# Nuclear tunnelling factor for symmetric electron hopping between two oxide sites

## Premises

I treat an electron that hops between two equivalent metal sites of a model memory oxide. The aim is the factor by which quantised nuclear motion changes the non-adiabatic hopping rate relative to classical nuclear motion. My premises are these.

1. Each site carries one local harmonic mode of angular frequency $\omega$. Occupation by the electron shifts the minimum of that mode and leaves $\omega$ unchanged.
2. The electronic coupling $J$ does not depend on the nuclear coordinates, and it is weak enough for Fermi's golden rule.
3. Before each hop the modes are in thermal equilibrium at temperature $T$ on the donor surface.
4. The surroundings spread the electronic offset $\epsilon$ (acceptor minus donor) uniformly over $-\hbar\omega/2<\epsilon<\hbar\omega/2$. The mean offset is zero, which is the meaning of "symmetric" here, and the quantum rate is the average over this window.

I write $\beta=1/k_BT$ and

$$y=\frac{\hbar\omega}{4k_BT},\qquad S=\frac{\lambda}{\hbar\omega},$$

where $\lambda$ is the reorganisation energy defined below.

## From two local modes to one coordinate

Let $q_1,q_2$ be the local coordinates in units of $\sqrt{\hbar/M\omega}$, with $M$ the mode mass, and let $s$ be the shift caused by occupation. With the electron on site 1 or on site 2 the potential energies are

$$U_1=\tfrac12\hbar\omega\left[(q_1-s)^2+q_2^2\right],\qquad U_2=\tfrac12\hbar\omega\left[q_1^2+(q_2-s)^2\right]+\epsilon .$$

I rotate to $Q=(q_1+q_2)/\sqrt2$ and $R=(q_2-q_1)/\sqrt2$. The rotation is orthogonal, so the kinetic energy keeps its form. With $q=R+s/\sqrt2$ and $d=\sqrt2\,s$, expansion of the squares gives

$$U_1=\tfrac12\hbar\omega\left[(Q-s/\sqrt2)^2+q^2\right],\qquad U_2=\tfrac12\hbar\omega\left[(Q-s/\sqrt2)^2+(q-d)^2\right]+\epsilon .$$

The $Q$ oscillator is the same on both surfaces. Its overlaps are therefore Kronecker deltas, its energy is conserved in the hop, and it drops out of the rate. One mode $q$ with displacement $d$ remains.

The reorganisation energy is the energy at $q=0$ on the acceptor surface, measured from the acceptor minimum:

$$\lambda=\tfrac12\hbar\omega d^2,\qquad\text{so}\qquad S=\frac{d^2}{2}.$$

## The golden-rule rate

Let $|m\rangle$ be the donor oscillator states, with $N=a^\dagger a$. The acceptor states are the same states shifted by $d$, that is $D|n\rangle$ with

$$D=e^{-idp}=e^{\alpha(a^\dagger-a)},\qquad \alpha=\frac{d}{\sqrt2}=\sqrt S ,$$

where I used $p=i(a^\dagger-a)/\sqrt2$. The thermal weights are $p_m=(1-e^{-4y})e^{-4ym}$, because $\beta\hbar\omega=4y$. At a given offset the golden rule reads

$$k(\epsilon)=\frac{2\pi J^2}{\hbar}\sum_{m,n}p_m\,|\langle m|D|n\rangle|^2\,\delta\big(\epsilon+(n-m)\hbar\omega\big).$$

Now I average over the window of premise 4, whose probability density is $1/\hbar\omega$. For $n=m$ the delta function lies inside the window and contributes $1/\hbar\omega$. For $n\neq m$ it lies at a distance of at least $\hbar\omega$ from the centre, hence outside. Therefore

$$k=\frac{2\pi J^2}{\hbar^2\omega}\,F,\qquad F=\sum_m p_m\,|\langle m|D|m\rangle|^2 .$$

## Evaluating the thermal Franck–Condon sum

I select the diagonal terms with a phase integral. Inserting a complete set of states shows that

$$F=\frac1{2\pi}\int_0^{2\pi}d\theta\;C(\theta),\qquad C(\theta)=\left\langle e^{i\theta N}D^\dagger e^{-i\theta N}D\right\rangle ,$$

because the integrand is $\sum_{m,n}p_m e^{i\theta(m-n)}|\langle n|D|m\rangle|^2$ and the integral removes every term with $n\ne m$.

**Combining the displacements.** Write $D(\mu)=\exp(\mu a^\dagger-\mu^*a)$. Since $e^{i\theta N}a^\dagger e^{-i\theta N}=e^{i\theta}a^\dagger$, the rotated operator is $D(-\alpha e^{i\theta})$. The Baker–Campbell–Hausdorff formula, for operators whose commutator is a number, gives

$$D(\mu)D(\nu)=e^{(\mu\nu^*-\mu^*\nu)/2}D(\mu+\nu).$$

With $\mu=-\alpha e^{i\theta}$ and $\nu=\alpha$ the phase is $-iS\sin\theta$. The total displacement is $\gamma=\alpha(1-e^{i\theta})$, with $|\gamma|^2=2S(1-\cos\theta)$.

**Thermal average.** Bloch's theorem for a harmonic oscillator in thermal equilibrium states that $\langle e^A\rangle=e^{\langle A^2\rangle/2}$ when $A$ is linear in $a$ and $a^\dagger$. For $A=\gamma a^\dagger-\gamma^*a$,

$$\langle A^2\rangle=-|\gamma|^2\left(2\langle N\rangle+1\right)=-|\gamma|^2\coth 2y .$$

Hence

$$C(\theta)=\exp\left[-S\coth 2y\,(1-\cos\theta)-iS\sin\theta\right].$$

**Phase integral.** Put $c=\coth2y$ and $\zeta=e^{i\theta}$. The part of the exponent that depends on $\theta$ is

$$S(c\cos\theta-i\sin\theta)=\frac S2\left[(c-1)\zeta+\frac{c+1}{\zeta}\right].$$

The integral over $\theta$ keeps the terms of the exponential series in which $\zeta$ and $1/\zeta$ occur equally often:

$$\sum_{j=0}^\infty\frac{1}{(j!)^2}\left[\frac{S^2(c^2-1)}{4}\right]^j=I_0\!\left(S\sqrt{c^2-1}\right).$$

Since $\coth^2 2y-1=\operatorname{csch}^2 2y$, I obtain

$$F=e^{-S\coth2y}\,I_0(z),\qquad z=S\operatorname{csch}2y .$$

No expansion in $S$ or $y$ has been made up to this point.

## The limit of a large Bessel argument

I now take $z\gg1$. In $I_0(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}d\theta$ the weight gathers near $\theta=0$. With $\theta=\tau/\sqrt z$ the exponent is $z-\tau^2/2$ to leading order, so

$$I_0(z)\simeq\frac{e^z}{\pi\sqrt z}\int_0^\infty e^{-\tau^2/2}d\tau=\frac{e^z}{\sqrt{2\pi z}} .$$

The exponents combine through

$$\coth2y-\operatorname{csch}2y=\frac{\cosh2y-1}{\sinh2y}=\frac{2\sinh^2y}{2\sinh y\cosh y}=\tanh y .$$

The quantum rate is therefore

$$k\simeq\frac{2\pi J^2}{\hbar^2\omega}\sqrt{\frac{\sinh2y}{2\pi S}}\;e^{-S\tanh y}.$$

For small $y$ the condition $z\gg1$ has a direct meaning. There $z\simeq S/2y=2\lambda k_BT/(\hbar\omega)^2$, which is the classical thermal variance of the energy gap, found in the next section, divided by $(\hbar\omega)^2$.

## The classical reference

For classical nuclei I set $\epsilon=0$ and replace the Franck–Condon sum by the thermal probability density of a vanishing energy gap. The gap is

$$\Delta(q)=\tfrac12\hbar\omega\left[(q-d)^2-q^2\right]=\lambda-\hbar\omega d\,q .$$

On the donor surface $q$ is Gaussian with mean zero and variance $k_BT/\hbar\omega$. So $\Delta$ is Gaussian with mean $\lambda$ and variance

$$(\hbar\omega d)^2\frac{k_BT}{\hbar\omega}=\hbar\omega d^2k_BT=2\lambda k_BT .$$

Its density at $\Delta=0$ gives

$$k_{\rm cl}=\frac{2\pi J^2}{\hbar}\,\frac{e^{-\lambda/4k_BT}}{\sqrt{4\pi\lambda k_BT}} .$$

To compare the two rates I express this one through $S$ and $y$. From $k_BT=\hbar\omega/4y$ follow $\lambda/4k_BT=Sy$ and $4\pi\lambda k_BT=\pi S(\hbar\omega)^2/y$. Thus

$$k_{\rm cl}=\frac{2\pi J^2}{\hbar^2\omega}\sqrt{\frac{y}{\pi S}}\;e^{-Sy}.$$

## The tunnelling factor

Division cancels $J$ and the common prefactor:

$$\boxed{\;\frac{k}{k_{\rm cl}}=\left[\frac{\sinh2y}{2y}\right]^{1/2}\exp\left[\frac{\lambda}{\hbar\omega}\,(y-\tanh y)\right],\qquad S\operatorname{csch}2y\gg1\;}$$

**Sign.** For $y>0$ we have $\sinh2y>2y$. Also $y-\tanh y$ vanishes at $y=0$ and has the derivative $\tanh^2y>0$. Both factors exceed one, so quantised nuclear motion speeds up the symmetric hop.

**Small $y$.** With $\tanh y=y-y^3/3+\dots$ the exponent starts as

$$\frac{S y^3}{3}=\frac{\lambda}{3\hbar\omega}\left(\frac{\beta\hbar\omega}{4}\right)^3=\frac{\lambda\beta^3(\hbar\omega)^2}{192}.$$

The logarithm of the square root starts as $y^2/3$. The ratio of the first contribution to the second is $Sy=\lambda/4k_BT$, so at small $y$ a large reorganisation energy puts most of the enhancement into the exponential.

**Classical limit.** At fixed $\lambda$ and $T$, let $\hbar\omega\to0$. Then $z\to\infty$, the window of premise 4 closes, and both leading terms above vanish as $(\hbar\omega)^2$. Hence $k/k_{\rm cl}\to1$.

**Effective temperature.** The quantum exponential can be written as

$$e^{-S\tanh y}=e^{-\lambda/4k_BT_{\rm eff}},\qquad T_{\rm eff}=T\,\frac{y}{\tanh y}.$$

It equals the classical exponential at a temperature higher than $T$.

## Apparent activation energy

I define $E_a=-\,d\ln k/d\beta$ at fixed $\lambda$, $\omega$ and $J$. Apart from constants,

$$\ln k=\tfrac12\ln\sinh2y-S\tanh y,\qquad \frac{dy}{d\beta}=\frac{\hbar\omega}{4}.$$

Differentiation gives

$$E_a=\frac\lambda4\operatorname{sech}^2y-\frac{\hbar\omega}{4}\coth2y .$$

The first term comes from the exponential and is the barrier part. It falls from $\lambda/4$ as $\operatorname{sech}^2y$ when the temperature is lowered. The second term comes from the prefactor. The same derivative of the classical rate is $E_{\rm cl}=\lambda/4-k_BT/2$. With $k_BT/2=\hbar\omega/8y$ the difference is

$$E_{\rm cl}-E_a=\frac\lambda4\tanh^2y+\frac{\hbar\omega}{4}\left(\coth2y-\frac1{2y}\right).$$

The bracket is positive because $\tanh x<x$ for $x>0$. The quantum rate therefore has the lower apparent activation energy.

## Numerical illustration: the model memory oxide

I take $T=$ 300 K, an assumed reorganisation energy $\lambda=$ 1.6 eV and an assumed mode energy $\hbar\omega=$ 60 meV. The results belong to this model. No value of $J$ is needed, since it cancels from the ratio and from $E_a$.

The thermal energy is $k_BT=$ 25.9 meV. The dimensionless parameters are

- $y=$ 0.580,
- $S=$ 26.7,
- $z=S\operatorname{csch}2y=$ 18.5.

The argument $z$ exceeds ten, so I use the large-argument form and then check it. The two factors are

- square root: $[\sinh2y/2y]^{1/2}=$ 1.11,
- exponent: $S(y-\tanh y)=$ 1.53, whose exponential is 4.62.

Their product is

$$\frac{k}{k_{\rm cl}}=\text{5.15} .$$

With $I_0(z)$ itself in place of its leading form, the ratio is 5.18, a change of 0.70 percent. The cubic term alone would give an exponent of 1.74, which is larger than the full exponent.

The tunnelling factor $k/k_{\rm cl}$, calculated with $I_0(z)$ itself, is plotted against temperature for mode energies of 30, 60 and 90 meV, with $\lambda=$ 1.6 eV held fixed. It falls towards one on heating, and at every temperature shown it is larger for the stiffer mode. The spread between the three curves widens strongly on cooling.

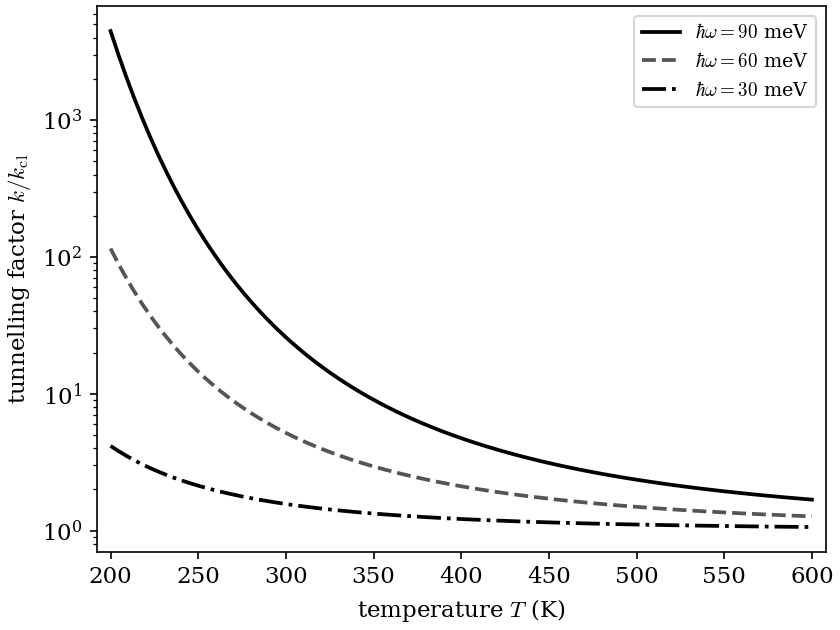

The effective temperature in the exponential is 333 K. The barrier part of the activation energy is 291 meV, against $\lambda/4=$ 400 meV for classical nuclei. With the prefactor terms included, $E_a=$ 272 meV and $E_{\rm cl}=$ 387 meV. In this model, nuclear tunnelling thus raises the hopping rate by a factor of 5.1 and lowers its apparent activation energy by 115 meV.